# Logarithmic decay of a floating SRAM node after power-off

An SRAM cell stores a bit as a high voltage on one node and a low voltage on the complementary node. When the supply is disconnected, the high node keeps its charge until leakage removes it. We derive the node voltage as a function of time for leakage through an off transistor whose barrier is lowered by its drain voltage. We then bound the error of the resulting logarithmic law and find how the holding time depends on temperature.

## 1. Premises and conventions

Voltages are measured from ground, $q$ is the positive elementary charge, and $V_T=k_BT/q$ is the thermal voltage at temperature $T$. The threshold voltage is written $V_\mathrm{th}$. The model has five premises.

1. **Floating node.** At $t=0$ the supply connection is opened, so the supply line is left floating. The high node has voltage $V(t)$, with $V(0)=V_0>0$, and a constant capacitance $C$ to ground. Any supply-line capacitance that stays connected to the node is counted in $C$. The charge is treated as a continuous variable without noise.

2. **One leakage path.** The node discharges through its n-channel pull-down transistor, whose drain is the node. Source and body are grounded, and the gate, which is the complementary node, stays at zero. Thus $V_{GS}=0$ and $V_{DS}=V$. All other currents into or out of the node are set to zero.

3. **A barrier linear in the voltages.** The channel, of width $W$ and length $L$, is a plateau of uniform surface potential. This potential differs from its value at threshold by $(V_{GS}-V_\mathrm{th})/n$, where $n\ge1$ is the slope factor. Drain-induced barrier lowering enters as $V_\mathrm{th}=V_\mathrm{th0}-gV_{DS}$, with a dimensionless coefficient $g>0$. Both $n$ and $g$ are constants. We require $V_\mathrm{th0}>gV_0$, so that the transistor is below threshold from the start.

4. **Weak-inversion transport.** The channel electrons obey Boltzmann statistics, have a constant mobility $\mu$ and do not alter the surface potential. Each end of the channel is in equilibrium with the adjacent contact. There is no generation or recombination, and the current takes its steady-state value at each instantaneous $V$.

5. **Fixed temperature.** The temperature does not change during a decay.

Let $I(V)$ be the conventional current from drain to source. The node holds the charge $CV$, so charge conservation gives

$$
C\,\frac{dV}{dt}=-I(V). \tag{1}
$$

We count the bit as lost when the node reaches a chosen level $V_r$, with $0<V_r<V_0$. The time taken to reach that level is the **remanence time**.

## 2. The current through the off transistor

Let $Q_*$ be the magnitude of the electron charge per unit area at the source end of the channel at threshold. By Boltzmann statistics, raising the surface potential by $\Delta\psi$ multiplies the electron density by $e^{\Delta\psi/V_T}$. Premises 2 and 3 give $\Delta\psi=(gV-V_\mathrm{th0})/n$, so the charge density at the source end is

$$
Q_S=Q_*\exp\!\left(\frac{gV-V_\mathrm{th0}}{nV_T}\right).
$$

The drain end has the same surface potential, but its electron quasi-Fermi level lies lower by $qV$. The charge density there is

$$
Q_D=Q_S\,e^{-V/V_T}.
$$

On a plateau there is no field along the channel, so the electrons move by diffusion. A steady current without recombination is the same at every position, and Fick's law then makes the density fall linearly from $Q_S$ to $Q_D$. Electrons flow from source to drain, which is a conventional current from drain to source. With the Einstein relation $D=\mu V_T$ for the diffusion coefficient,

$$
I=WD\,\frac{Q_S-Q_D}{L}=\frac{W}{L}\,\mu V_T\,Q_S\left(1-e^{-V/V_T}\right).
$$

Inserting $Q_S$ and collecting the factors that do not depend on $V$ gives

$$
I(V)=I_0\,e^{V/V_a}\left(1-e^{-V/V_T}\right),\qquad V_a=\frac{nV_T}{g}, \tag{2}
$$

where

$$
I_0=I_*\exp\!\left(-\frac{V_\mathrm{th0}}{nV_T}\right),\qquad I_*=\frac{W}{L}\,\mu V_TQ_*. \tag{3}
$$

Equation (2) contains two voltage scales. The scale $V_a$ is the change in drain voltage that changes the barrier-lowering factor by a factor $e$. The scale $V_T$ governs the last bracket, which accounts for electrons diffusing back from the drain and makes the current vanish at $V=0$. The prefactor $I_0$ is therefore the value at $V=0$ of the extrapolated branch $I_0e^{V/V_a}$.

## 3. Integrating the discharge

We first replace the last bracket of (2) by 1; Section 5 bounds the error of this step. Call the solution of the reduced problem $V_L(t)$. It obeys

$$
C\,\frac{dV_L}{dt}=-I_0\,e^{V_L/V_a},\qquad V_L(0)=V_0. \tag{4}
$$

The substitution $y_L=e^{-V_L/V_a}$ removes the exponential. By the chain rule and (4),

$$
\frac{dy_L}{dt}=-\frac{y_L}{V_a}\,\frac{dV_L}{dt}
=\frac{I_0}{CV_a}\,y_L\,e^{V_L/V_a}=\frac{1}{\tau},
\qquad \tau=\frac{CV_a}{I_0}.
$$

The new variable grows at a constant rate. Starting from $y_0=e^{-V_0/V_a}$, it is

$$
y_L(t)=y_0+\frac{t}{\tau}=y_0\left(1+\frac{t}{t_0}\right),\qquad t_0=\tau y_0. \tag{5}
$$

Now take the logarithm and multiply by $-V_a$. The factor $y_0$ returns $V_0$, and the bracket gives the time dependence. Written in the device parameters, the result is the **logarithmic decay law**

$$
\boxed{\;V_L(t)=V_0-\frac{nV_T}{g}\,\ln\!\left(1+\frac{t}{t_0}\right),\qquad
t_0=\frac{C\,nV_T}{g\,I_0}\exp\!\left(-\frac{gV_0}{nV_T}\right)\;} \tag{6}
$$

## 4. Consequences of the law

**The meaning of $t_0$.** The initial current in (4) is $I_i=I_0e^{V_0/V_a}$, so $t_0=CV_a/I_i$. This is the time in which the initial current, if it stayed constant, would lower the node by $V_a$.

**Early times.** For $x\ge0$ we have $x-x^2/2\le\ln(1+x)\le x$. Setting $x=t/t_0$ and using $V_a/t_0=I_i/C$ gives

$$
0\le V_L-\left(V_0-\frac{I_i\,t}{C}\right)\le\frac{V_a}{2}\left(\frac{t}{t_0}\right)^2.
$$

The decay thus begins as a linear ramp. The right-hand side equals $(I_it/C)^2/(2V_a)$, which tends to zero as $g\to0$ at fixed $t$ and $I_0$. Without barrier lowering, the reduced problem gives the ramp $V_0-I_0t/C$ throughout, so the logarithm is a consequence of barrier lowering.

**The current.** Differentiating (6) gives the discharge current

$$
-C\,\frac{dV_L}{dt}=\frac{CV_a}{t+t_0}. \tag{7}
$$

As the node falls, the barrier rises and the leakage drops. For $t\gg t_0$ the current approaches $CV_a/t$, which contains neither $I_0$ nor $V_0$.

**Voltage lost per decade.** Since $y_L=(t+t_0)/\tau$, the law can also be written

$$
V_L(t)=V_a\ln\frac{\tau}{t+t_0}. \tag{8}
$$

Each tenfold increase of $t+t_0$ costs the voltage $V_a\ln10$. By the expression for $Q_S$, the gate swing for a tenfold change of current is $S=nV_T\ln10$, so this cost equals $S/g$. The fall from $V_0$ to $V_r$ spans

$$
N=\frac{V_0-V_r}{V_a\ln10} \tag{9}
$$

decades of $t+t_0$. Against $\ln t$ itself, the slope is $-V_a\,t/(t+t_0)$. A straight line over several decades of $t$ therefore requires $V_0-V_r$ to be several times $S/g$.

**Loss of the initial condition.** In (8) the starting voltage enters through the time offset $t_0$. Because $\partial t_0/\partial V_0=-t_0/V_a$,

$$
\frac{\partial V_L}{\partial V_0}=\frac{t_0}{t+t_0}.
$$

Two otherwise identical nodes that start at slightly different voltages draw together once $t$ exceeds $t_0$.

## 5. How far above zero the node must stay

Return to the full current (2), and let $V(t)$ be the corresponding solution of (1). The current is positive for $V>0$, so $V$ decreases. It cannot reach zero in a finite time, because $V=0$ is itself a solution and solutions of a differential equation with a smooth right-hand side do not meet.

Apply the same substitution, $y=e^{-V/V_a}$. The chain rule now gives

$$
\frac{dy}{dt}=\frac{1-e^{-V/V_T}}{\tau}.
$$

Define $\delta=e^{-V_r/V_T}$. As long as $V\ge V_r$, the numerator lies between $1-\delta$ and 1. Integrating from $t=0$ yields

$$
y_0+(1-\delta)\,\frac{t}{\tau}\;\le\;y(t)\;\le\;y_0+\frac{t}{\tau}. \tag{10}
$$

**Error in voltage.** The right-hand side of (10) is $y_L$, and the left-hand side is at least $(1-\delta)y_L$. Hence $1-\delta\le y/y_L\le1$. Since $V-V_L=-V_a\ln(y/y_L)$,

$$
0\le V(t)-V_L(t)\le-V_a\ln(1-\delta). \tag{11}
$$

**Error in time.** Let $t_r$ be the time at which $V_L$ reaches $V_r$. Setting $y_L=e^{-V_r/V_a}$ in (5) gives

$$
t_r=\tau\left(e^{-V_r/V_a}-e^{-V_0/V_a}\right)
=t_0\left(e^{(V_0-V_r)/V_a}-1\right). \tag{12}
$$

The corresponding time $t_f$ for the full current follows from separating the variables in (1):

$$
t_f=\frac{C}{I_0}\int_{V_r}^{V_0}\frac{e^{-u/V_a}}{1-e^{-u/V_T}}\,du, \tag{13}
$$

where $u$ runs over the node voltages passed on the way. The denominator lies between $1-\delta$ and 1, and replacing it by 1 reproduces (12). Therefore

$$
1\le\frac{t_f}{t_r}\le\frac{1}{1-\delta}. \tag{14}
$$

To guarantee $t_f\le(1+\varepsilon)\,t_r$ for a chosen tolerance $\varepsilon$, it suffices that $\delta\le\varepsilon/(1+\varepsilon)$, that is,

$$
V_r\ge V_T\ln\!\left(1+\frac{1}{\varepsilon}\right). \tag{15}
$$

For $\varepsilon$ = 0.01, the node must stay at least 4.62 thermal voltages above zero for this guarantee to apply. The range of validity of (6) is thus set by premises 1 to 5 together with $V\ge V_r$, and its errors are bounded by (11) and (14).

**The final approach to zero.** By (8), $V_L$ passes through zero at $t=\tau-t_0$, whereas $V$ stays positive. As $V\to0$, the current (2) approaches $I_0V/V_T$. The transistor then acts as a resistance $V_T/I_0$, and the decay ends exponentially with the time constant $CV_T/I_0$.

## 6. Remanence time and temperature

To separate the influences on the remanence time, write (12) as

$$
t_r=\frac{C}{I_0}\,U,\qquad
U=\int_{V_r}^{V_0}e^{-u/V_a}\,du
=V_a\left(e^{-V_r/V_a}-e^{-V_0/V_a}\right). \tag{16}
$$

The voltage $U$ is the swing from $V_0$ to $V_r$, with each interval discounted by the factor by which barrier lowering speeds up its passage. It does not contain $V_\mathrm{th0}$. By (3), raising $V_\mathrm{th0}$ by $nV_T\ln2$ at fixed $I_*$ therefore doubles $t_r$.

Comparing decays at different temperatures needs one more premise.

6. **Temperature dependence.** We assume that $C$, $n$, $g$, $\mu$, $V_\mathrm{th0}$, $V_0$ and $V_r$ are independent of temperature and that $Q_*$ is proportional to $V_T$. By (3), $I_*$ is then proportional to $T^2$.

Put $\beta=1/(k_BT)$ and define the activation energy as $E_a=d\ln t_r/d\beta$. A positive $E_a$ means that cooling lengthens the remanence. By (16), $E_a$ is the sum of a term from $I_0$ and a term from $U$.

**The term from $I_0$.** Premise 6 and (3) give $I_0\propto\beta^{-2}\exp(-\beta qV_\mathrm{th0}/n)$, so

$$
E_0=-\frac{d\ln I_0}{d\beta}=\frac{qV_\mathrm{th0}}{n}+2k_BT. \tag{17}
$$

**The term from $U$.** Since $1/V_a=\beta qg/n$, differentiating under the integral in (16) brings down a factor $-qgu/n$. Thus

$$
\frac{d\ln U}{d\beta}=-\frac{qg}{n}\,\bar u,\qquad
\bar u=\frac{1}{U}\int_{V_r}^{V_0}u\,e^{-u/V_a}\,du.
$$

The voltage $\bar u$ is an average of $u$ with a positive weight, so it lies between $V_r$ and $V_0$. Integration by parts gives

$$
\bar u=V_a+\frac{V_r\,e^{-V_r/V_a}-V_0\,e^{-V_0/V_a}}{e^{-V_r/V_a}-e^{-V_0/V_a}}. \tag{18}
$$

**The sum.** Adding the two terms,

$$
E_a=E_0-E_b,\qquad E_b=\frac{qg\,\bar u}{n}. \tag{19}
$$

The two contributions have opposite signs. Cooling reduces $I_0$, which lengthens the remanence. It also reduces $V_a$ and so increases the factor $e^{V/V_a}$ at every positive node voltage; at fixed $I_0$ this would shorten the remanence. Their relative size follows from $\bar u<V_0$, from $E_0>qV_\mathrm{th0}/n$ and from premise 3:

$$
\frac{E_b}{E_0}<\frac{gV_0}{V_\mathrm{th0}}<1. \tag{20}
$$

Hence $E_a>0$ wherever the premises hold. Cooling lengthens the remanence through $I_0$, and barrier lowering takes back less than the fraction $gV_0/V_\mathrm{th0}$ of the gain in $\ln t_r$.

## 7. Numerical illustration

Take a node with $C$ = 1 fF, $V_0$ = 1 V and $g$ = 0.1 at 300 K. For the model transistor we assume $n$ = 1.5, $V_\mathrm{th0}$ = 0.5 V and $I_*$ = 100 nA at this temperature, and we assume a loss level $V_r$ = 0.2 V. The results below belong to this model. At the start the gate is 0.400 V below threshold, so premise 3 is met.

The thermal voltage is 25.9 mV, which gives $V_a$ = 0.388 V. Equation (3) gives $I_0$ = 251 fA, and barrier lowering raises the initial current to $I_i$ = 3.31 pA. The time scale of the law (6) is then $t_0$ = 0.117 ms.

The table lists the time to reach several levels, from the logarithmic law through (12) and from numerical integration of (13). Each level takes the place of $V_r$ in these equations and in the bound (14).

| Level (V) | Level in units of $V_T$ | $t_r$ (ms) | $t_f$ (ms) | $t_f/t_r$ | Bound $1/(1-\delta)$ |
|---|---|---|---|---|---|
| 0.8 | 30.9 | 0.0790 | 0.0790 | 1.0000 | 1.0000 |
| 0.5 | 19.3 | 0.308 | 0.308 | 1.0000 | 1.0000 |
| 0.2 | 7.74 | 0.804 | 0.804 | 1.0000 | 1.0004 |
| 0.1 | 3.87 | 1.08 | 1.08 | 1.0015 | 1.0213 |
| 0.05 | 1.93 | 1.24 | 1.25 | 1.0107 | 1.1690 |
| 0.02 | 0.774 | 1.35 | 1.41 | 1.0424 | 1.8564 |

From the assumed loss level downward, the ratio of the two times grows and stays below its bound. When the node reaches the loss level, it lies 0.0106 mV above the logarithmic law, within the bound of 0.169 mV from (11).

The remanence time is 0.804 ms. This is 3.33 times the value that a constant current $I_i$ would give, and a threshold increase of 26.9 mV would double it. The node loses 0.893 V per decade of $t+t_0$, so by (9) the fall to the loss level spans 0.896 decades. The bit is thus lost within less than one decade of $t+t_0$, and the 1 inside the logarithm of (6) has to be kept.

At 300 K, equation (18) gives $\bar u$ = 0.471 V. The activation energy is $E_a$ = 354 meV, made up of $E_0$ = 385 meV less $E_b$ = 31.4 meV. Repeating the calculation at 225 K under premise 6 gives the following comparison.

| Quantity | At 300 K | At 225 K |
|---|---|---|
| $V_a$ (V) | 0.388 | 0.291 |
| $I_0$ (fA) | 251 | 1.92 |
| $U$ (V) | 0.202 | 0.137 |
| $t_0$ (ms) | 0.117 | 4.86 |
| $t_r$ (ms) | 0.804 | 71.2 |

On cooling, the drop in $I_0$ multiplies the remanence time by 131, and the change in $U$ multiplies it by 0.677. Together they lengthen it by a factor of 88.6, from 0.804 ms to 71.2 ms.

Compared with the decay at 300 K, the logarithmic law (6) for the same node at 225 K reaches the loss level $V_r$ = 0.2 V almost two decades later, as the plot of voltage against logarithmic time shows. At 300 K the points from the full current (13) lie close to the law, whereas the ramp for a constant current $I_i$ follows it only at early times and then falls faster. All curves start from $V_0$ = 1 V and are cut off at zero, which the true node voltage only approaches.

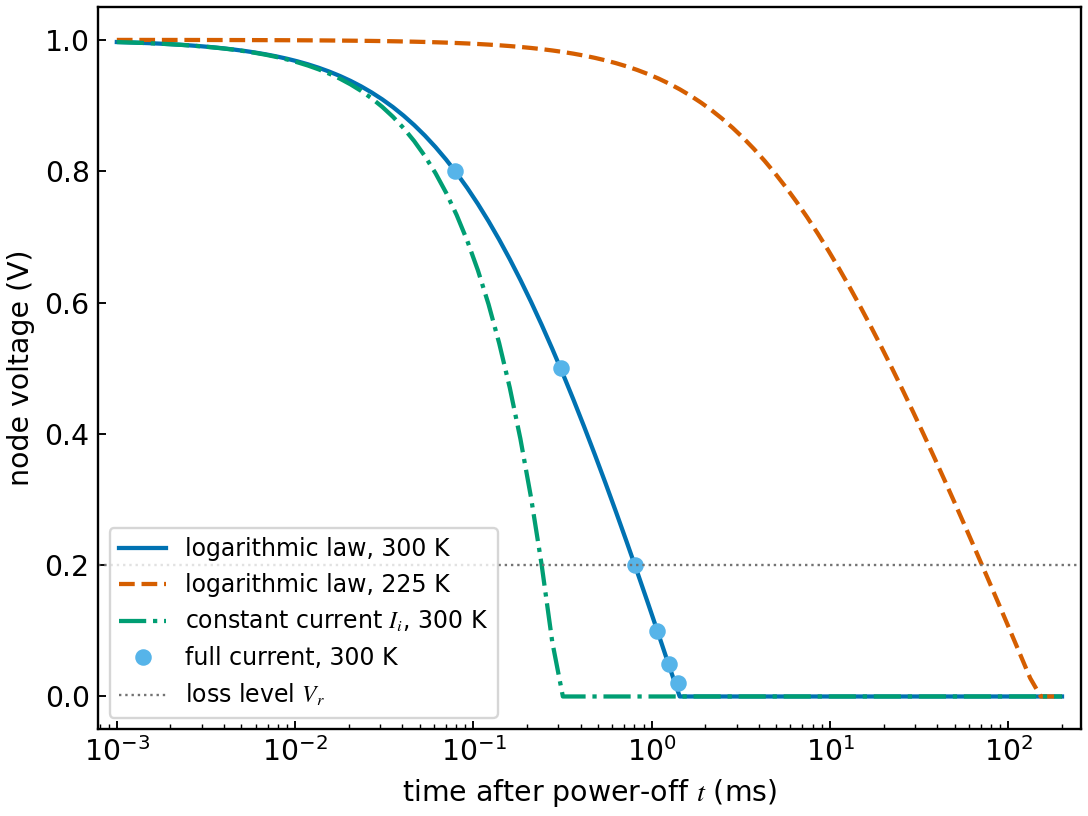

